Dear colleague,

A fast electron that passes beside a silicon atom can excite the atom's $L_{2,3}$ edge without touching it. The edge signal in a scanned map therefore extends beyond the atom, and the question is how far. Below I derive the answer for an object small enough to act as a point dipole. The excitation probability falls as $1/b^2$ with the impact parameter $b$, and this core is cut off at the Bohr adiabatic distance $\gamma v/\omega$. The last step says what ``cut off'' means for the signal summed outside a given inner radius, and the letter ends with numbers for your edge and beam.

\section*{Premises and conventions}

I use SI units and take $e>0$, so the electron carries the charge $-e$. It moves along $z$ with speed $v$, and $\beta=v/c$, $\gamma=(1-\beta^2)^{-1/2}$. At time $t$ it is at $(0,0,vt)$; the object rests at $(b,0,0)$. Fourier transforms in time are defined by
\begin{equation}
\mathbf E(\omega)=\int_{-\infty}^{\infty}\mathbf E(t)\,e^{i\omega t}\,dt .
\end{equation}
The polarisability $\alpha(\omega)$ is a volume, defined by $\mathbf p(\omega)=4\pi\varepsilon_0\,\alpha(\omega)\,\mathbf E(\omega)$, where $\mathbf E$ is the field of the passing electron. To obtain Gaussian formulas, replace $e^2/4\pi\varepsilon_0$ by $e^2$ in the results.

The derivation rests on five premises.
\begin{enumerate}
\item The electron keeps a straight path and a constant velocity during the passage.
\item The object is small compared with both $b$ and $v/\omega$. It then responds to the field at its centre, through the coupling $-\mathbf d\cdot\mathbf E(t)$ with $\mathbf d$ its dipole operator.
\item The object is isotropic, stands in vacuum and starts in its ground state.
\item The excitation probability is small compared with one, so first-order perturbation theory applies.
\item The spectrometer accepts the scattered electrons at all angles.
\end{enumerate}

\section*{Step 1: the field at the object}

In the rest frame of the electron the field is the Coulomb field. The Lorentz transformation places the object at $x'=b$ and $z'=-\gamma vt$ in that frame, at the distance $r'=(b^2+\gamma^2v^2t^2)^{1/2}$. There is no magnetic field in the rest frame, so on return to the laboratory the transverse electric component is multiplied by $\gamma$ and the longitudinal one is unchanged:
\begin{equation}\label{field}
E_x(t)=-\frac{e}{4\pi\varepsilon_0}\,\frac{\gamma b}{(b^2+\gamma^2v^2t^2)^{3/2}},\qquad
E_z(t)=\frac{e}{4\pi\varepsilon_0}\,\frac{\gamma vt}{(b^2+\gamma^2v^2t^2)^{3/2}} .
\end{equation}
The transverse component is a single pulse, even in time. The longitudinal component is odd in time and changes sign as the electron passes.

\section*{Step 2: its frequency content}

Substitute $s=\gamma vt/b$ and define
\begin{equation}
x=\frac{\omega b}{\gamma v},
\end{equation}
so that $\omega t=xs$. The even pulse keeps the cosine part of $e^{i\omega t}$ and the odd pulse keeps the sine part. Two integrals are then needed:
\begin{equation}
A(x)=\int_{-\infty}^{\infty}\frac{\cos xs}{(1+s^2)^{3/2}}\,ds,\qquad
B(x)=\int_{-\infty}^{\infty}\frac{s\,\sin xs}{(1+s^2)^{3/2}}\,ds .
\end{equation}

For $B$, start from the standard representation of the modified Bessel function,
\begin{equation}
K_0(x)=\int_0^\infty\frac{\cos xs}{(1+s^2)^{1/2}}\,ds,\qquad x>0 .
\end{equation}
Since $s(1+s^2)^{-3/2}$ is minus the derivative of $(1+s^2)^{-1/2}$, integration by parts moves the derivative onto the sine. The boundary terms vanish, and
\begin{equation}
B(x)=x\int_{-\infty}^{\infty}\frac{\cos xs}{(1+s^2)^{1/2}}\,ds=2xK_0(x).
\end{equation}

For $A$, differentiate with respect to $x$. This is allowed under the integral sign because the differentiated integrand is bounded by $|s|(1+s^2)^{-3/2}$, which is integrable. The result is $A'(x)=-B(x)=-2xK_0(x)$. The Bessel functions obey $(xK_1)'=-xK_0$, so $A$ and $2xK_1$ differ by a constant. Both tend to zero as $x\to\infty$, the first by the Riemann--Lebesgue lemma, and the constant is therefore zero:
\begin{equation}
A(x)=2xK_1(x).
\end{equation}

Restoring the prefactors, with $dt=b\,ds/(\gamma v)$, gives
\begin{equation}\label{spectrum}
E_x(\omega)=-\frac{e}{4\pi\varepsilon_0}\,\frac{2\omega}{\gamma v^2}\,K_1(x),\qquad
E_z(\omega)=\frac{e}{4\pi\varepsilon_0}\,\frac{2i\omega}{\gamma^2v^2}\,K_0(x).
\end{equation}
The factor $i$ records that the two components are a quarter period apart. In the squared modulus they add without interference:
\begin{equation}\label{Esq}
|\mathbf E(\omega)|^2=\left(\frac{e}{4\pi\varepsilon_0}\right)^2\frac{4\omega^2}{\gamma^2v^4}
\left[K_1^2(x)+\frac{K_0^2(x)}{\gamma^2}\right].
\end{equation}

\section*{Step 3: the excitation probability}

Let $|n\rangle$ be an excited state of the object at energy $\hbar\omega_n$ above the ground state, and $\mathbf d_n=\langle n|\mathbf d|0\rangle$. First-order perturbation theory with the coupling $-\mathbf d\cdot\mathbf E(t)$ gives the amplitude
\begin{equation}\label{amp}
c_n=\frac{i}{\hbar}\int_{-\infty}^{\infty}\mathbf d_n\cdot\mathbf E(t)\,e^{i\omega_nt}\,dt=\frac{i}{\hbar}\,\mathbf d_n\cdot\mathbf E(\omega_n).
\end{equation}
The loss spectrum collects these probabilities at their frequencies. For an isotropic object, the states at a given energy contribute equally along the three axes, and $|\mathbf d_n\cdot\mathbf E|^2$ may be replaced in the sum by $|\mathbf d_n|^2|\mathbf E|^2/3$:
\begin{equation}\label{golden}
\frac{dP}{d\omega}=\sum_n|c_n|^2\,\delta(\omega-\omega_n)
=\frac{|\mathbf E(\omega)|^2}{3\hbar^2}\sum_n|\mathbf d_n|^2\,\delta(\omega-\omega_n).
\end{equation}

The same sum determines the absorptive part of the polarisability. By the Kubo formula, the dipole induced at a time $\tau>0$ after a unit field impulse is the ground-state average of $(i/\hbar)[d_x(\tau),d_x(0)]$. Inserting the states $|n\rangle$ and using isotropy turns this into
\begin{equation}
\chi(\tau)=\frac{2}{3\hbar}\sum_n|\mathbf d_n|^2\sin\omega_n\tau .
\end{equation}
Its transform, with a convergence factor $e^{-\eta\tau}$ and $\eta\to0^+$, is
\begin{equation}
4\pi\varepsilon_0\,\alpha(\omega)=\frac{1}{3\hbar}\sum_n|\mathbf d_n|^2
\left[\frac{1}{\omega_n-\omega-i\eta}+\frac{1}{\omega_n+\omega+i\eta}\right].
\end{equation}
For $\omega>0$ the first term contributes $\pi\delta(\omega-\omega_n)$ to the imaginary part, while the second contributes nothing in the limit. Hence
\begin{equation}\label{imalpha}
4\pi\varepsilon_0\,\mathrm{Im}\,\alpha(\omega)=\frac{\pi}{3\hbar}\sum_n|\mathbf d_n|^2\,\delta(\omega-\omega_n).
\end{equation}
Eliminating the sum between (\ref{golden}) and (\ref{imalpha}) gives
\begin{equation}\label{general}
\frac{dP}{d\omega}=\frac{4\pi\varepsilon_0}{\pi\hbar}\,\mathrm{Im}\,\alpha(\omega)\,|\mathbf E(\omega)|^2 .
\end{equation}

A classical energy balance confirms the factor. The work done by the field on the dipole is, by Parseval's theorem and $\alpha(-\omega)=\alpha^*(\omega)$,
\begin{equation}\label{work}
W=\int_{-\infty}^{\infty}\mathbf E\cdot\frac{d\mathbf p}{dt}\,dt
=\frac{4\pi\varepsilon_0}{\pi}\int_0^\infty\omega\,\mathrm{Im}\,\alpha(\omega)\,|\mathbf E(\omega)|^2\,d\omega .
\end{equation}
This equals $\int_0^\infty\hbar\omega\,(dP/d\omega)\,d\omega$ with (\ref{general}) inserted: each excitation removes one quantum $\hbar\omega$ from the electron.

Inserting (\ref{Esq}) into (\ref{general}) yields the central result,
\begin{equation}\label{main}
\frac{dP}{d\omega}=\frac{e^2}{4\pi\varepsilon_0}\,\frac{4\omega^2}{\pi\hbar v^4\gamma^2}
\left[K_1^2(x)+\frac{K_0^2(x)}{\gamma^2}\right]\mathrm{Im}\,\alpha(\omega),\qquad x=\frac{\omega b}{\gamma v}.
\end{equation}
The properties of the object enter through $\mathrm{Im}\,\alpha$ alone, which does not depend on $b$. At a fixed loss, the shape of the profile is thus set by the beam and the loss energy.

\section*{Step 4: from one path to your probe}

Your probe is a wave $\psi(\mathbf R)$ in the transverse plane, normalised to one, rather than a single path. Under premise 1 the transverse position $\mathbf R$ does not change during the passage, so each position acquires its own amplitude. After the passage, the part of the joint state with the object in $|n\rangle$ is $c_n(\mathbf R)\psi(\mathbf R)$, up to a phase factor of unit modulus that describes the slower motion along $z$. Accepting all angles means summing over all transverse momenta, which by Parseval's theorem equals integration over $\mathbf R$:
\begin{equation}
\left(\frac{dP}{d\omega}\right)_{\rm probe}=\int|\psi(\mathbf R)|^2\,\frac{dP}{d\omega}\bigl(b=|\mathbf R-\mathbf R_0|\bigr)\,d^2R ,
\end{equation}
with $\mathbf R_0$ the transverse position of the object. The map is the probe intensity convolved with (\ref{main}), provided that the probe intensity lies at distances where premise 2 holds. The profile (\ref{main}) is therefore the delocalisation that a sharper probe cannot remove.

\section*{Step 5: core and tail}

For $x\to0$ we have $xK_1(x)\to1$ and $xK_0(x)\to0$. The transverse term then dominates, and (\ref{main}) becomes
\begin{equation}\label{core}
\frac{dP}{d\omega}\to\frac{e^2}{4\pi\varepsilon_0}\,\frac{4}{\pi\hbar v^2b^2}\,\mathrm{Im}\,\alpha(\omega).
\end{equation}
Both $\gamma$ and the explicit $\omega$ have dropped out. The reason is visible in (\ref{field}): the pulse lasts for a time of order $b/(\gamma v)$, which at small $x$ is short compared with $1/\omega$. The object feels a sudden kick proportional to the time integral of $E_x$, which is $2/(vb)$ times $-e/4\pi\varepsilon_0$. The square of this kick is the $1/b^2$ core.

For $x\to\infty$ both Bessel functions approach $(\pi/2x)^{1/2}e^{-x}$, so that
\begin{equation}\label{tail}
K_1^2(x)+\frac{K_0^2(x)}{\gamma^2}\to\frac{\pi}{2x}\left(1+\frac1{\gamma^2}\right)e^{-2x}.
\end{equation}
The pulse is now slow compared with the oscillation of the dipole, which follows it adiabatically and is left unexcited except for an exponentially small remainder. The two regimes meet at $x=1$, that is, at
\begin{equation}\label{bmax}
b_{\max}=\frac{\gamma v}{\omega}.
\end{equation}
The exponential in (\ref{tail}) falls by a factor $e$ over the distance $b_{\max}/2$, because the probability is quadratic in the field.

$K_1^2(x)+K_0^2(x)/\gamma^2$, the factor that carries the whole dependence of (\ref{main}) on $b$ at a fixed loss, is plotted against $x=b/b_{\max}$ for a beam of 100 keV, together with the core $1/x^2$ and the tail (\ref{tail}). The full profile follows the core at small $x$, lies between the two limits at $x=1$ and approaches the exponential tail further out.

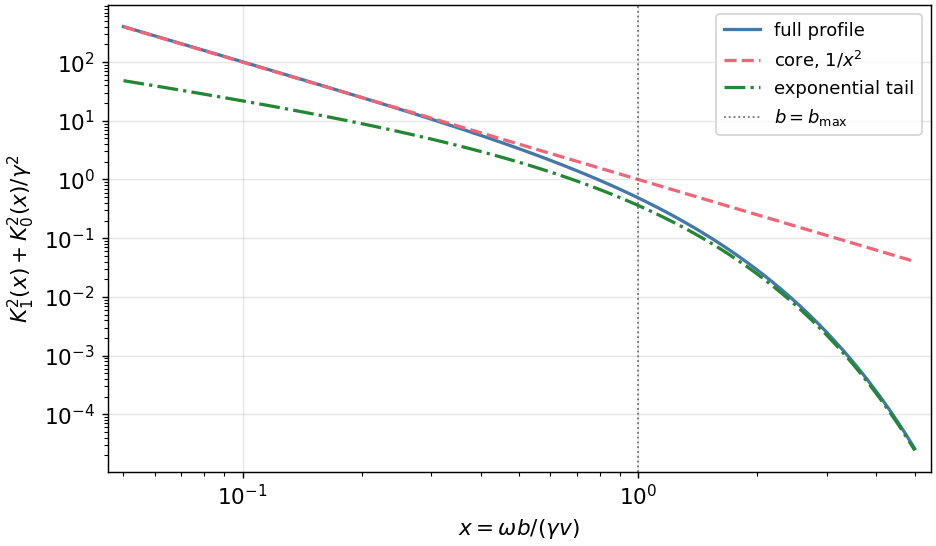

\section*{Step 6: the signal beyond a given radius}

The core (\ref{core}) has no width of its own. Integrated over the plane it gives a logarithm, which diverges at both ends. At large $b$ the tail supplies the cure. At small $b$ premise 2 fails, and I integrate from an inner radius $b_0$ outwards. With $x_0=b_0/b_{\max}$,
\begin{equation}\label{sigma}
\int_{b_0}^{\infty}\frac{dP}{d\omega}\,2\pi b\,db=\frac{e^2}{4\pi\varepsilon_0}\,\frac{8}{\hbar v^2}\,S(x_0)\,\mathrm{Im}\,\alpha(\omega),\qquad
S(x_0)=\int_{x_0}^\infty x\left[K_1^2+\frac{K_0^2}{\gamma^2}\right]dx .
\end{equation}
To evaluate $S$, use $K_0'=-K_1$ and $K_1'=-K_0-K_1/x$. They give
\begin{equation}
\frac{d}{dx}\bigl(xK_0K_1\bigr)=-x\bigl(K_1^2+K_0^2\bigr),\qquad
\frac{d}{dx}\,\frac{x^2}{2}\bigl(K_1^2-K_0^2\bigr)=-xK_0^2 .
\end{equation}
Since $1/\gamma^2=1-\beta^2$, the integrand of $S$ is $x(K_1^2+K_0^2)-\beta^2xK_0^2$. The antiderivatives vanish at infinity, and
\begin{equation}\label{S}
S(x_0)=x_0K_0(x_0)K_1(x_0)-\frac{\beta^2}{2}\,x_0^2\left[K_1^2(x_0)-K_0^2(x_0)\right].
\end{equation}

For $x_0\ll1$, insert $K_0\to\ln(2/x_0)-\gamma_{\rm E}$ and $x_0K_1\to1$, where $\gamma_{\rm E}$ is Euler's constant. Then
\begin{equation}\label{log}
S(x_0)\to\ln\frac{2}{x_0}-\gamma_{\rm E}-\frac{\beta^2}{2}.
\end{equation}
Compare this with a pure $1/b^2$ core that stops abruptly at a radius $b_{\rm c}$. In place of $S$ it would give $\ln(b_{\rm c}/b_0)$. The two signals agree if
\begin{equation}\label{bc}
b_{\rm c}=2\,e^{-\gamma_{\rm E}-\beta^2/2}\,b_{\max}.
\end{equation}
The inner radius has cancelled. As $\beta$ runs from 0 to 1, the factor in front of $b_{\max}$ runs from 1.12 down to 0.681. This is the precise sense in which the core is cut off at the Bohr distance.

A useful measure of delocalisation is the radius $b_{\rm m}$ that divides the signal outside $b_0$ into equal halves. It solves $S(b_{\rm m}/b_{\max})=S(x_0)/2$. If $b_{\rm m}$ is also small compared with $b_{\max}$, both sides are logarithms, $\ln(b_{\rm c}/b_{\rm m})=\frac12\ln(b_{\rm c}/b_0)$, and
\begin{equation}\label{median}
b_{\rm m}\simeq\sqrt{b_0\,b_{\rm c}} .
\end{equation}
The median radius is thus the geometric mean of the inner radius and the cut-off. In this regime, halving the loss energy doubles $b_{\rm c}$ but raises $b_{\rm m}$ by the factor $\sqrt2$.

\section*{Your silicon edge}

Take a loss of 100 eV at the Si $L_{2,3}$ edge and a beam of kinetic energy 100 keV. I treat the atom as an isolated isotropic dipole, as premise 3 requires, so the numbers belong to this model and contain no screening by a surrounding crystal. The inner radius is an assumed 0.1 nm.

The kinetic energy fixes $\gamma=1+T/(m_ec^2)$, which is 1.196, and hence $v/c$ is 0.5482. From (\ref{bmax}), with $\omega$ equal to the loss divided by $\hbar$, the Bohr distance is
\begin{equation}
b_{\max}=\frac{\gamma v}{\omega}=1.29\ \mathrm{nm}.
\end{equation}
The equivalent sharp cut-off (\ref{bc}) is 1.25 nm.

The table follows the profile outwards. The third column is $x^2[K_1^2+K_0^2/\gamma^2]$, the ratio of the probability (\ref{main}) to its core (\ref{core}). The last column is the probability relative to its value at $b_0$.

\begin{center}
\begin{tabular}{cccc}
$b$ (nm) & $x$ & ratio to core & relative probability (\%)\\ \hline
0.1 & 0.0773 & 1.01 & 100\\
0.5 & 0.387 & 0.911 & 3.60\\
1 & 0.773 & 0.637 & 0.630\\
2 & 1.55 & 0.229 & 0.0566
\end{tabular}
\end{center}

At $b_{\max}$ itself the ratio to the core is 0.486. Of the signal collected outside $b_0$, the part from beyond $b_{\max}$ is 8.97 per cent, by (\ref{S}). Solving for the median radius with the full expression (\ref{S}) gives 0.350 nm; the geometric mean (\ref{median}) gives 0.354 nm.

In this model, half of the edge signal from outside the inner radius therefore arises within 0.350 nm of the atom, and the equivalent sharp cut-off lies at 1.25 nm.

With kind regards